Dear colleague,

Two grains of an aluminium line share a [111] axis and are turned about it by 38.21°. The label Σ7 for their boundary follows from four integers. Below are two derivations of the rule, then its use on your boundary, then what each route assumes.

CONVENTIONS AND CLAIM

L is a cubic lattice: simple (ℤ³), face-centred or body-centred. R is a proper rotation acting on column vectors, counted positive in the right-handed sense. Both grains have the same cube edge and share one site, the origin. The common sites form L∩RL, and Σ is its index in L, so that one site of L in Σ is common. If L∩RL is three-dimensional, R carries three independent rational vectors to rational vectors. R is then a rational matrix, which is the case treated here.

A quaternion q = (a,b,c,d) means a + bi + cj + dk, with i² = j² = k² = −1 and ij = k = −ji. Its conjugate is q̄ = (a,−b,−c,−d), and S = qq̄ = a²+b²+c²+d². A vector v is read as a quaternion without scalar part. The rotation belonging to q ≠ 0 is Rv = qvq̄/S, with a : √(b²+c²+d²) = cos(w/2) : sin(w/2) for the angle w about (b,c,d). Primitive means that a, b, c, d are integers with greatest common divisor 1.

Claim. (i) Each rational rotation belongs to a primitive q, unique up to sign, and each primitive q gives a rational rotation. (ii) For all three cubic lattices Σ is the odd part of S, meaning S with all factors 2 removed.

FIRST DERIVATION: THE 3×3 MATRIX

Step 1, the quaternion. Multiplying out qvq̄ gives SR = M with

M =
[ a²+b²−c²−d²,  2(bc−ad),  2(bd+ac) ]
[ 2(bc+ad),  a²−b²+c²−d²,  2(cd−ab) ]
[ 2(bd−ac),  2(cd+ab),  a²−b²−c²+d² ]

An integer q therefore gives a rational R. For the converse, scale q to S = 1. Then

4a² = 1 + R₁₁ + R₂₂ + R₃₃,  4b² = 1 + R₁₁ − R₂₂ − R₃₃,
4ab = R₃₂ − R₂₃,  4bc = R₁₂ + R₂₁,

and the other products follow by cyclic exchange. If R is rational, all products of two components are rational. Multiplying q by four times one of its nonzero components gives a rational quaternion on the same line. Clearing denominators and common factors leaves a primitive q, fixed up to sign. This proves (i).

Step 2, the denominator. Let D be the least positive integer for which T = DR is an integer matrix. For primitive q, D = S/g, where g is the greatest common divisor of S and the entries of M. Now g divides

S + M₁₁ + M₂₂ + M₃₃ = 4a²,  S + M₁₁ − M₂₂ − M₃₃ = 4b²,

and likewise 4c² and 4d². As q is primitive, g divides 4. Three cases remain.
– One or three components are odd: S is odd, so g = 1.
– Two are odd: S leaves remainder 2 on division by 4, and all entries of M are even, so g = 2.
– Four are odd: odd squares leave remainder 1 on division by 8, so S leaves remainder 4. The diagonal entries are divisible by 8 and the others by 4, so g = 4.
In each case D = S/g is the odd part of S.

Step 3, the index for ℤ³. The entries of T have no common prime factor p. Otherwise TᵀT = D²·1 would make p a divisor of D, and D/p would already clear the denominators. The Smith normal form is T = U diag(1,e₂,e₃) V, where U and V are integer matrices of determinant ±1 and e₂ divides e₃. Inverting,

Tᵀ = D²T⁻¹ = V⁻¹ diag(D², D²/e₂, D²/e₃) U⁻¹.

A matrix and its transpose have the same Smith numbers. In ascending order, D²/e₃ = 1 and D²/e₂ = e₂, hence e₃ = D² and e₂ = D.

A site v has Rv in ℤ³ exactly when Tv is divisible by D. With v′ = Vv this asks that v′₁, Dv′₂ and D²v′₃ be divisible by D. The condition restricts v′₁ alone, so these v form a sublattice of index D. R maps it onto ℤ³∩Rℤ³ and preserves volume, so Σ = D.

Step 4, the centred lattices. With half the cube edge as unit, the fcc lattice F consists of the integer vectors with even coordinate sum. An integer and its square have the same parity, so F is the set of integer vectors with |v|² even. Put C = ℤ³∩Rℤ³. As R preserves |v|², F∩RF is the set of vectors of C with |v|² even. C also contains a vector with |v|² odd, namely (D,0,0) = R(Tᵀ(1,0,0)), because D is odd. So F∩RF has index 2 in C and index 2D in ℤ³. F has index 2 in ℤ³, which leaves index D for F∩RF in F.

The dual F* (vectors with integer scalar product with all of F) is a bcc lattice. The dual of F∩RF is F*+RF*, so F* has index D in F*+RF*. This equals the index of F*∩RF* in RF*, and hence in F*, since both have the same cell volume. This proves (ii).

SECOND DERIVATION: 2×2 MATRICES, ONE PRIME AT A TIME

Step 1, the quaternion. Seek q from the linear equations qe = (Re)q for e = i, j, k. SU(2) covers SO(3), so a nonzero real solution exists. If q and q′ are two such solutions, q⁻¹q′ commutes with i, j and k and is therefore a real number. The real solutions thus form a line. The coefficients are rational if R is, and the rank of a linear system is the same over the rational and the real numbers. The line therefore contains a rational point, and scaling gives the primitive q up to sign.

Step 2, splitting the index. The group L/(L∩RL) is finite, so its order is a product of prime powers. For a prime p let ℤₚ be the p-adic integers, which are consistent sequences of remainders modulo p, p², p³ and so on, and let ℚₚ be their fractions. Let Lₚ be the set of combinations of a basis of L with coefficients in ℤₚ. The power of p in Σ is the index of Lₚ∩RLₚ in Lₚ.

Step 3, odd p. The centred lattices differ from ℤ³ by indices that are powers of 2. Since 2 is invertible in ℤₚ, all three give Lₚ = ℤₚ³. The sets {α²} and {−1−β²} each contain (p+1)/2 of the p remainders, so they overlap. One of α, β is nonzero modulo p, and Hensel's lemma lifts the solution to α² + β² = −1 in ℤₚ. Represent

i → [[α, β], [β, −α]],  j → [[0, 1], [−1, 0]],  k → their product [[−β, α], [α, β]].

These obey the quaternion rules. The quaternion q becomes a matrix Q with det Q = S. The components follow from the entries of Q by division by 2 and by α²+β² = −1, both invertible. Quaternions over ℤₚ are therefore all the 2×2 matrices over ℤₚ, and vectors in ℤₚ³ are the traceless ones.

As q is primitive, some entry of Q is not divisible by p. Move it to the top left and clear its row and column. The result is Q = U diag(1, pʳ) V, where U and V are invertible over ℤₚ and pʳ is the power of p in S. Conjugation by U or V maps the traceless matrices over ℤₚ onto themselves and leaves the index unchanged. What remains is

diag(1,pʳ) [[x, y], [z, −x]] diag(1,pʳ)⁻¹ = [[x, y/pʳ], [pʳz, −x]].

The image lattice has lower-left entries divisible by pʳ, and its upper-right entries include all of ℤₚ. Its intersection with the original lattice has index pʳ.

Step 4, p = 2. Let v in ℚ₂³ have |v|² in ℤ₂. If v were not in ℤ₂³, then v = u/2ˢ with s ≥ 1 and u in ℤ₂³ having an odd component. Squares leave remainder 0 or 1 on division by 4, so |u|² leaves 1, 2 or 3, and |v|² = |u|²/4ˢ is not in ℤ₂. Hence ℤ₂³ is the set of v with |v|² in ℤ₂. In the same way F₂ is the set with |v|² in 2ℤ₂. R preserves |v|² and so maps both sets onto themselves. It then does the same for the dual of F₂, the bcc case. The prime 2 contributes a factor 1.

The product over all primes is the odd part of S, which proves (ii) again.

YOUR BOUNDARY

Let [hkl] have coprime integer indices and N = h²+k²+l². A primitive q with this axis is (x, yh, yk, yl) with x and y coprime, so

tan(w/2) = (y/x)√N,  Σ = odd part of x² + Ny².

For [111], N = 3. The pair x = 5, y = 1 gives w = 38.21° and S = 28 = 4·7, hence Σ = 7. The matrix is

R = (1/7) [[6, −2, 3], [3, 6, −2], [−2, 3, 6]].

Turning one grain by a further −120° about [111], a symmetry of its lattice, gives the pair x = 2, y = −1. The angle is now −81.79° and S = 7. The two descriptions of the same boundary differ in S by the factor 4 and agree in Σ.

Aluminium is fcc, so the common sites can be listed in units of half the cube edge:

(−3, 2, 1),  (1, −3, 2),  (−1, 1, 2).

R⁻¹ takes them to (−2, 3, −1), (−1, −2, 3) and (−1, 2, 1), which are again fcc sites. Their determinant is 14, that of a primitive fcc cell is 2, and 14/2 = 7, so they span the whole coincidence lattice. The first two lie in the (111) plane, have length √14 and enclose 120°. The nearest-neighbour distance is √2, so the coincidence pattern in that plane repeats after √7 = 2.65 neighbour distances, and one site in seven of the plane is common.

Which sites of the (111) plane do the two grains share? The plot shows the sites of both grains up to 3 neighbour distances from the common origin, with grain 2 turned by 38.21° about [111]. The common sites are the origin and six sites around it at √7 neighbour distances, and the line follows one row of them.

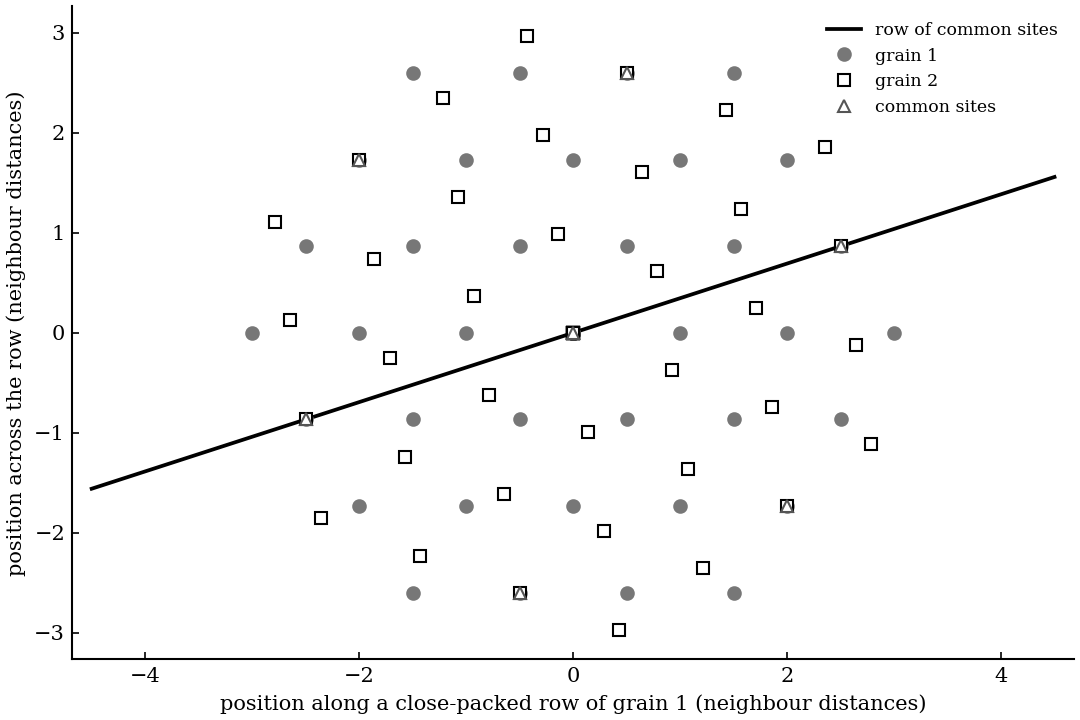

WHAT EACH ROUTE ASSUMES

Both assume undistorted cubic lattices of equal cube edge, a common site and a rational R. Both use the rotation formula Rv = qvq̄/S.

The first route adds the Smith normal form of an integer matrix. It obtains Σ as the common denominator of R, and it needs that denominator to be odd to reach the fcc lattice, with duality for bcc.

The second route adds the covering of SO(3) by SU(2), the splitting of a finite index into prime powers, and Hensel's lemma. It does not use the denominator of R. The odd primes in S supply Σ, and the prime 2 drops out because lengths alone fix the lattice there.